# Appendix: Induced gate noise and its correlation with channel noise

## Model, conventions and result

An n-channel MOSFET has channel width $W$, length $L$, constant mobility $\mu$ and gate-oxide capacitance $C_{ox}$ per unit area. The source is at $x=0$, the drain at $x=L$. With the threshold voltage $V_T$ constant along the channel and $V(x)$ the channel potential relative to the source, the local overdrive is

$$u(x)=V_{GS}-V_T-V(x),\qquad U_0=u(0).$$

The mobile charge per unit area has magnitude $C_{ox}u$. Write $K=\mu WC_{ox}$ and $C=WLC_{ox}$. The drain current, counted positive from drain to source, is

$$I=-K\,u\,\frac{du}{dx}.$$

In saturation $u(L)=0$. Integration from the source gives $Ix=\tfrac12K(U_0^2-u^2)$, hence

$$I_D=\frac{KU_0^2}{2L},\qquad y\equiv\frac{u}{U_0}=\sqrt{1-\frac{x}{L}} .$$

Two small-signal quantities set the scales. Below saturation $I=\frac{K}{2L}[U_0^2-(U_0-V_{DS})^2]$, so the drain conductance at $V_{DS}=0$ is $g_{d0}=KU_0/L$. In saturation the part of the gate charge that depends on bias is $Q=WC_{ox}\int_0^Lu\,dx=\tfrac23CU_0$, so $C_{gs}=dQ/dU_0=\tfrac23C$.

Time dependence is $e^{j\omega t}$. Spectral densities are one-sided, so a resistance $R$ at temperature $T$ has the voltage density $4kTR$, with $k$ the Boltzmann constant. All terminals are held at fixed voltages. The noise currents $i_g$ and $i_d$ are counted positive into gate and drain, and $S_{gd}$ is the cross density of $i_g$ and $i_d^*$.

To lowest order in frequency, the result is

$$S_{i_d}=4kT\,\tfrac23\,g_{d0},\qquad S_{i_g}=4kT\,\delta\,g_g,\qquad g_g=\frac{\omega^2C_{gs}^2}{5g_{d0}},\qquad \delta=\frac43,$$

$$c\equiv\frac{S_{gd}}{\sqrt{S_{i_g}S_{i_d}}}=j\sqrt{\frac{5}{32}},\qquad |c|=$$ 0.395.

Reversing the reference direction of one of the two currents reverses the sign of $c$.

## First derivation: a voltage jump in the static transistor

This route perturbs the static current and charge laws by a small voltage source in the channel. No differential equation for the fluctuation is needed.

**Response of the drain current.** Place a source of voltage $v$ at $x_1$, oriented so that the overdrive rises from $a$ to $a+v$ on crossing $x_1$ towards the drain. The static law holds on each side:

$$Ix_1=\tfrac12K(U_0^2-a^2),\qquad I(L-x_1)=\tfrac12K(a+v)^2 .$$

Their sum is

$$IL=\tfrac12K\,(U_0^2+2av+v^2).$$

At $v=0$, $a$ equals the unperturbed overdrive $U_0y$ at $x_1$. To first order in $v$,

$$i_d=\frac{KU_0y}{L}\,v=g_{d0}\,y\,v .$$

**Response of the gate charge.** On each side $dx=-(K/I)\,u\,du$, so

$$Q=WC_{ox}\int_0^L u\,dx=\frac{WC_{ox}K}{3I}\left[U_0^3-a^3+(a+v)^3\right].$$

The bracket changes by $3U_0^2y^2v$ to first order; the change of $a$ itself cancels at this order. The prefactor changes through $I$. With $I_D=KU_0^2/(2L)$,

$$\frac{dQ}{dv}=WC_{ox}K\left[\frac{U_0^2y^2}{I_D}-\frac{U_0^3}{3I_D^2}\,\frac{KU_0y}{L}\right]=2C\,y\left(y-\tfrac23\right).$$

In the quasi-static limit the gate current is the time derivative of this charge:

$$i_g=j\omega\,2C\,y\left(y-\tfrac23\right)v .$$

A jump near the source ($y>\tfrac23$) raises the gate charge, and a jump nearer the drain lowers it.

The responses of the drain current and the gate charge to the voltage jump, $i_d/(g_{d0}v)=y$ and $(dQ/dv)/C=2y(y-\tfrac23)$, are plotted against the position $x_1/L$ of the jump, for a saturated channel with fixed terminal voltages. The drain response is positive all along the channel and falls to zero at the drain, whereas the gate response changes sign at $x_1/L=5/9$. Slices on the two sides of this point therefore contribute to $S_{gd}$ with opposite signs.

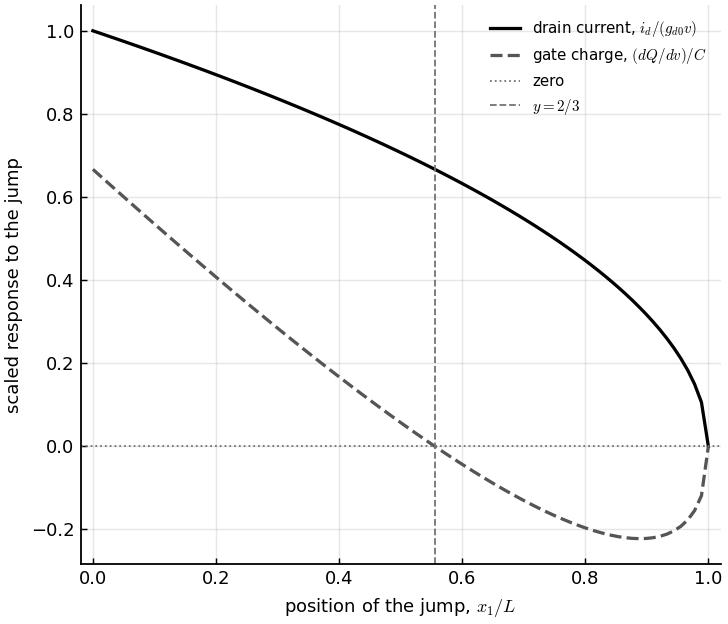

**Sum over the channel.** A slice $dx$ has resistance $dR=dx/(Ku)$ and acts as a voltage source of density $4kT\,dR$. Since $I_D\,dx=Ku\,|du|$,

$$dR=\frac{|du|}{I_D}=\frac{2\,dy}{g_{d0}},$$

where $dy$ is taken positive. Different slices are uncorrelated, so their contributions add:

$$S_{i_d}=4kT\,g_{d0}\int_0^1 2y^2\,dy=4kT\,\tfrac23\,g_{d0},$$

$$S_{i_g}=4kT\,\frac{\omega^2C^2}{g_{d0}}\int_0^1 8y^2\left(y-\tfrac23\right)^2dy=4kT\,\frac{16}{135}\,\frac{\omega^2C^2}{g_{d0}},$$

$$S_{gd}=4kT\,j\omega C\int_0^1 4y^2\left(y-\tfrac23\right)dy=4kT\,\frac{j\omega C}{9}.$$

Inserting $C=\tfrac32C_{gs}$ gives

$$S_{i_g}=4kT\,\frac{4}{15}\,\frac{\omega^2C_{gs}^2}{g_{d0}}=4kT\cdot\frac43\cdot\frac{\omega^2C_{gs}^2}{5g_{d0}},\qquad S_{gd}=4kT\,\frac{j\omega C_{gs}}{6},$$

$$c=\frac{j/6}{\sqrt{(4/15)(2/3)}}=j\sqrt{\frac{5}{32}} .$$

## Second derivation: the channel at finite frequency

This route solves the time-dependent channel equation, obtains the gate current from Kirchhoff's current law, and takes the low-frequency limit last.

**Equation and boundary conditions.** Let $h(x)$ be the local thermal noise current, with

$$\langle h(x)h^*(x')\rangle=4kT\,Ku(x)\,\delta(x-x')\,\Delta f .$$

Here $\delta(x-x')$ is the Dirac delta function and $\Delta f$ the bandwidth. For $w=u\,\delta u$, where $\delta u$ is the fluctuation of $u$, the current law and charge conservation read

$$\delta I=-K\frac{dw}{dx}+h,\qquad \frac{d\,\delta I}{dx}=-j\omega WC_{ox}\frac{w}{u}.$$

Fixed source voltage and saturation at the drain give $w(0)=w(L)=0$. The terminal currents are $i_d=\delta I(L)$ and, because the currents into source, gate and drain sum to zero, $i_g=\delta I(0)-\delta I(L)$.

**Weight functions.** Let $\varphi$ solve the source-free equation

$$\frac{d^2\varphi}{dx^2}=\frac{j\omega}{\mu u}\,\varphi .$$

Then, by the two channel equations,

$$\frac{d}{dx}(\varphi\,\delta I)=\varphi' h-K(\varphi'w'+\varphi''w)=\varphi' h-K(\varphi'w)' .$$

Integration removes the last term, since $w$ vanishes at both ends:

$$\varphi(L)\,\delta I(L)-\varphi(0)\,\delta I(0)=\int_0^L\varphi' h\,dx .$$

Two choices of boundary values give the two currents:

- $\varphi_d(0)=0,\ \varphi_d(L)=1$ gives $i_d=\int_0^L\varphi_d'h\,dx$.
- $\varphi_g(0)=\varphi_g(L)=1$ gives $i_g=-\int_0^L\varphi_g'h\,dx$.

**Solution.** Set $\tau=L^2/(\mu U_0)=C/g_{d0}$ and $p=j\omega\tau$. With $dx=-2Ly\,dy$ the equation for $\varphi$ becomes

$$\frac{d}{dy}\left(\frac1y\frac{d\varphi}{dy}\right)=4p\,\varphi .$$

A term $y^n$ on the left yields $n(n-2)y^{n-3}$. The two independent solutions are therefore power series $A=\sum a_ky^{3k}$ and $B=\sum b_ky^{3k+2}$ with $a_0=b_0=1$ and

$$a_k=\frac{4p\,a_{k-1}}{3k(3k-2)},\qquad b_k=\frac{4p\,b_{k-1}}{3k(3k+2)} .$$

The source lies at $y=1$ and the drain at $y=0$, so

$$\varphi_g=A+\frac{1-A(1)}{B(1)}B,\qquad \varphi_d=A-\frac{A(1)}{B(1)}B .$$

**Spectra.** Changing the variable in the noise integrals gives

$$S_{i_g}=4kT\,\frac{g_{d0}}2\int_0^1\left|\frac{d\varphi_g}{dy}\right|^2dy,\qquad S_{i_d}=4kT\,\frac{g_{d0}}2\int_0^1\left|\frac{d\varphi_d}{dy}\right|^2dy,$$

$$S_{gd}=-4kT\,\frac{g_{d0}}2\int_0^1\frac{d\varphi_g}{dy}\,\frac{d\varphi_d^*}{dy}\,dy .$$

**Low-frequency limit.** To the lowest order that contributes,

$$\varphi_g=1+\frac{4p}{3}(y^3-y^2),\qquad \varphi_d=1-y^2 .$$

The integrals become

$$S_{i_g}=4kT\,g_{d0}\,\frac{8|p|^2}{9}\int_0^1(3y^2-2y)^2dy=4kT\,g_{d0}\,\frac{16}{135}\,\omega^2\tau^2,$$

$$S_{i_d}=4kT\,g_{d0}\int_0^12y^2\,dy=4kT\,\tfrac23\,g_{d0},$$

$$S_{gd}=4kT\,g_{d0}\,\frac{4p}{3}\int_0^1(3y^3-2y^2)\,dy=4kT\,g_{d0}\,\frac{j\omega\tau}{9}.$$

With $g_{d0}\tau=C=\tfrac32C_{gs}$ these are the spectra of the first derivation, and again $c=j\sqrt{5/32}$.

The next order also follows. The polynomials in $y$ have real coefficients, so the terms of order $p^2$ in $S_{gd}$ are real: $c$ acquires a real part of order $\omega\tau$. Terms of odd total order in $\omega\tau$ cancel from $S_{i_g}$ and $S_{i_d}$, because these densities are real. The relative corrections to $S_{i_g}$ and $|c|$ are therefore of order $(\omega\tau)^2$.

## A model transistor at 1 GHz

Take $L=$ 0.5 µm and $T=$ 300 K. The assumed model parameters are $W=$ 100 µm, $C_{ox}=$ 3.5 fF/µm², $\mu=$ 400 cm²/(V s) and $U_0=$ 0.5 V. The lowest-order formulas give:

| Quantity | Value |
|---|---|
| $C_{gs}$ | 117 fF |
| $g_{d0}$ | 14 mS |
| $\tau$ | 12.5 ps |
| $\omega\tau$ | 0.0785 |
| $g_g$ | 7.68 µS |
| $S_{i_g}$ | 1.70 × 10⁻²⁵ A²/Hz |
| $S_{i_d}$ | 1.55 × 10⁻²² A²/Hz |

The finite-frequency integrals, with $A$ and $B$ kept through $p^3$, test the limit at this frequency. The ratio of $S_{i_g}$ to its lowest-order value is 0.99985. The correlation coefficient has real part −0.0130 and imaginary part 0.39521, against 0.39528 for the lowest-order imaginary part.

For circuit calculations the gate current splits into a part proportional to $i_d$ and an uncorrelated remainder $i_u$:

$$i_g=\frac{S_{gd}}{S_{i_d}}\,i_d+i_u=\frac{j\omega C_{gs}}{4g_{d0}}\,i_d+i_u .$$

The first part carries the fraction $|c|^2=5/32$ of $S_{i_g}$, and $i_u$ carries $27/32$.

## What each route assumes

**Both routes** use the following premises:

- The gradual-channel current law holds with constant $\mu$ and $V_T$, and $u=0$ stays at $x=L$ during the fluctuation.
- Each slice has thermal noise at the temperature $T$, uncorrelated with that of other slices.
- Fluctuations are small enough for first-order response.
- Gate resistance, overlap capacitance, gate leakage and substrate currents are absent.

**The first route** further assumes quasi-static response: at each instant the current and the charge follow the static laws for the instantaneous value of $v$. The factor $j\omega$ enters when the gate charge is differentiated in time.

**The second route** does not assume quasi-static response. It requires charge conservation at every point of the channel and Kirchhoff's law at the terminals, and it obtains the quasi-static result as the leading term for $\omega\tau\to0$.

The agreement therefore checks the calculation and the quasi-static step. It does not test the shared premises, among them the local thermal-noise law.